LATTICE CONTRACTION OF CARBON-DOPED LAYERS

Statement. Let a cubic layer have the relaxed mismatch f = −b N_C relative to its (001) substrate, where N_C is the concentration of substitutional carbon. If the layer is coherent, its perpendicular mismatch is

m = f (1 + 2C₁₂/C₁₁) = −b N_C (1 + 2C₁₂/C₁₁).

If the undoped alloy has a relaxed mismatch f_a of its own, f = f_a − b N_C takes the place of f. The splitting of the X-ray peaks then gives N_C once b, C₁₂/C₁₁ and f_a are known.

Conventions and premises
• a_S is the lattice constant of the substrate, which is cubic, thick and unstrained. a_L is that of the layer when relaxed, and a_⊥ is that of the coherent layer along [001].
• f = (a_L − a_S)/a_S and m = (a_⊥ − a_S)/a_S. Both are negative for a contracted layer.
• Strains refer to the relaxed layer, and tension is positive. The layer obeys linear cubic elasticity with C₁₁ > 0, and its top surface is free.
• b > 0 is the decrease of a_L/a_S per unit concentration of substitutional carbon. No other defect changes a_L.
• κ = 1 + 2C₁₂/C₁₁. Doping leaves κ unchanged.

PROBLEM 1. Strain along the growth direction

A coherent (001) layer has the in-plane strain ε∥ along both [100] and [010]. Find its strain ε⊥ along [001].

Solution. The answer is ε⊥ = −2(C₁₂/C₁₁) ε∥.

Proof. The free surface carries no shear stress, so the shear strains that involve [001] vanish. Coherence on the cubic substrate excludes in-plane shear. The elastic energy density is therefore

U = ½C₁₁(2ε∥² + ε⊥²) + C₁₂(ε∥² + 2ε∥ε⊥).

The substrate fixes ε∥, while ε⊥ is free. The normal stress on the surface must vanish:

∂U/∂ε⊥ = C₁₁ε⊥ + 2C₁₂ε∥ = 0.

This gives the stated strain. It is a minimum of U, because ∂²U/∂ε⊥² = C₁₁ > 0.

PROBLEM 2. From relaxed to perpendicular mismatch

Express m through f for the coherent layer.

Solution. The answer is m = κf, with no term of higher order in f.

Proof. Coherence sets the in-plane lattice constant of the layer to a_S. The two strains are thus

ε∥ = (a_S − a_L)/a_L and ε⊥ = (a_⊥ − a_L)/a_L.

Put them into the result of Problem 1 and multiply by a_L:

a_⊥ − a_L = 2(C₁₂/C₁₁)(a_L − a_S).

Add a_L − a_S to both sides:

a_⊥ − a_S = (1 + 2C₁₂/C₁₁)(a_L − a_S).

Division by a_S gives m = κf. With f = −b N_C this is the opening statement for a host that matches the substrate before doping.

PROBLEM 3. From peak splitting to perpendicular mismatch

A symmetric 00L reflection has its substrate peak at the Bragg angle θ_S and its layer peak at θ_S + Δθ. Both angles lie between 0 and π/2, and both peaks obey Bragg's law with the same wavelength and order. Find m, and its form for small Δθ in radians.

Solution. The answer is

m = sin θ_S / sin(θ_S + Δθ) − 1,

and to first order m ≈ −Δθ cot θ_S.

Proof. The plane spacings are a_S/L in the substrate and a_⊥/L in the layer. Bragg's law gives

2(a_S/L) sin θ_S = λ = 2(a_⊥/L) sin(θ_S + Δθ).

Hence a_⊥/a_S = sin θ_S / sin(θ_S + Δθ), and subtracting 1 gives m. Expansion in Δθ yields

m = −Δθ cot θ_S + Δθ²(½ + cot² θ_S) + …

The first term is the linear form. Since the sine rises between 0 and π/2, a layer with m < 0 has its peak at a larger angle than the substrate.

PROBLEM 4. Subtracting the alloy mismatch

An undoped InGaAs layer U and a carbon-doped InGaAs layer D have the same indium fraction. Both are coherent on InP (001). Their perpendicular mismatches are m_U and m_D. Find N_C in layer D.

Solution. The answer is

N_C = (m_U − m_D)/(κb).

To first order in the splittings Δθ_U and Δθ_D,

N_C ≈ (Δθ_D − Δθ_U) cot θ_S/(κb).

Proof. Let a₀ be the relaxed lattice constant of the undoped alloy, so that f_a = (a₀ − a_S)/a_S. By the definition of b, the doped alloy has a_L = a₀ − b N_C a_S. Its relaxed mismatch is therefore f = f_a − b N_C. Problem 2 applies to each layer:

m_U = κf_a,
m_D = κ(f_a − b N_C).

Subtraction removes f_a and leaves m_U − m_D = κb N_C. The linear form follows when Problem 3 is inserted for both mismatches.

Consequence. The elastic ratio and b enter through the product κb. A coherent calibration pair of the same alloy, with known carbon concentration N*, gives this product as (m_U* − m_D*)/N*. Separate values of κ and b are then not needed.

PROBLEM 5. A difference in indium fraction

Suppose that layer D has the indium fraction x + δx, while layer U has x. Let f_a be linear in the indium fraction with slope g > 0, and take κ and b to be the same at both indium fractions. What does the formula of Problem 4 return?

Solution. It returns the apparent concentration

N_app = N_C − g δx/b,

so the true concentration is N_C = N_app + g δx/b.

Proof. The alloy part of the mismatch in layer D is now f_a + g δx. Hence

m_D = κ(f_a + g δx − b N_C),
m_U − m_D = κ(b N_C − g δx).

Division by κb gives N_app. An indium deficit, δx < 0, is counted as carbon.

Consequence. All pairs (δx, N_C) with the same value of g δx − b N_C give the same a_⊥. The splitting of a symmetric reflection therefore determines N_C when δx is known from a separate measurement.

PROBLEM 6. Carbon-doped InGaAs on InP

Two model layers of InGaAs on InP (001), one undoped and one carbon-doped, are coherent and are examined in the same symmetric reflection. The made-up readings are:

Substrate peak: θ_S = 0.553 rad
Undoped layer: Δθ_U = -3.7 × 10⁻⁴ rad
Doped layer: Δθ_D = 1.9 × 10⁻⁴ rad

The model uses the assumed values C₁₂/C₁₁ = 0.5 and b = 9 × 10⁻²⁴ cm³.

(a) Find N_C for equal indium fractions.
(b) Find what results if the alloy mismatch is not subtracted.
(c) Correct the result of (a) for a separately measured δx = −0.001, with an assumed slope g = 0.07 per unit indium fraction.

Solution. The answers for the model layers are:

(a) N_C = 5.04 × 10¹⁹ cm⁻³
(b) 1.71 × 10¹⁹ cm⁻³, which is too low
(c) N_C = 4.26 × 10¹⁹ cm⁻³

Proof of (a). The elastic factor is κ = 1 + 2C₁₂/C₁₁ = 2. The sine formula of Problem 3 gives

m_U = 6.00 × 10⁻⁴,
m_D = −3.08 × 10⁻⁴.

The undoped layer is expanded along [001] relative to the substrate, and the doped layer is contracted. Division by κ gives the relaxed mismatches

f_a = 3.00 × 10⁻⁴,
f = −1.54 × 10⁻⁴.

Their difference is the carbon contribution, f − f_a = −b N_C = −4.54 × 10⁻⁴. Division by −b gives the concentration in (a). The linear formula of Problem 4 gives 5.04 × 10¹⁹ cm⁻³, which differs from it by 0.035 %.

Proof of (b). Without subtraction, the whole of f is ascribed to carbon, and the result is −f/b. This falls short of the value in (a) by f_a/b = 3.33 × 10¹⁹ cm⁻³. That part of the contraction has merely cancelled the expansion of the alloy.

Proof of (c). The value in (a) is now N_app of Problem 5. The correction is

g δx/b = −7.78 × 10¹⁸ cm⁻³.

Adding it to N_app gives the concentration in (c). The indium deficit had supplied 15 % of the apparent carbon concentration.

Three parallel lines meet the measured m_D at different carbon concentrations: 1.71 × 10¹⁹ cm⁻³ if the alloy mismatch is left out, 4.26 × 10¹⁹ cm⁻³ with the indium deficit, and 5.04 × 10¹⁹ cm⁻³ for equal indium fractions. Each line is the perpendicular mismatch m = κ(f_a + g δx − b N_C) as a function of N_C, with κ = 2 and b = 9 × 10⁻²⁴ cm³ held fixed. The alloy mismatch is f_a = 3.00 × 10⁻⁴ except where it is left out, and δx is zero except on the line with the indium deficit, where δx = −0.001 and g = 0.07.

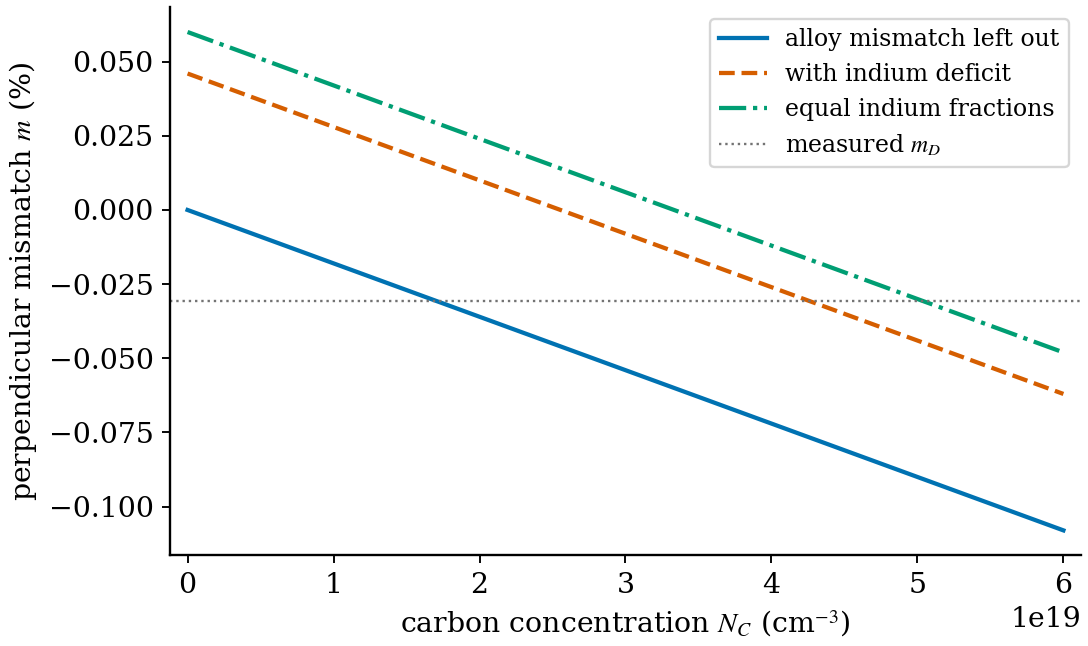

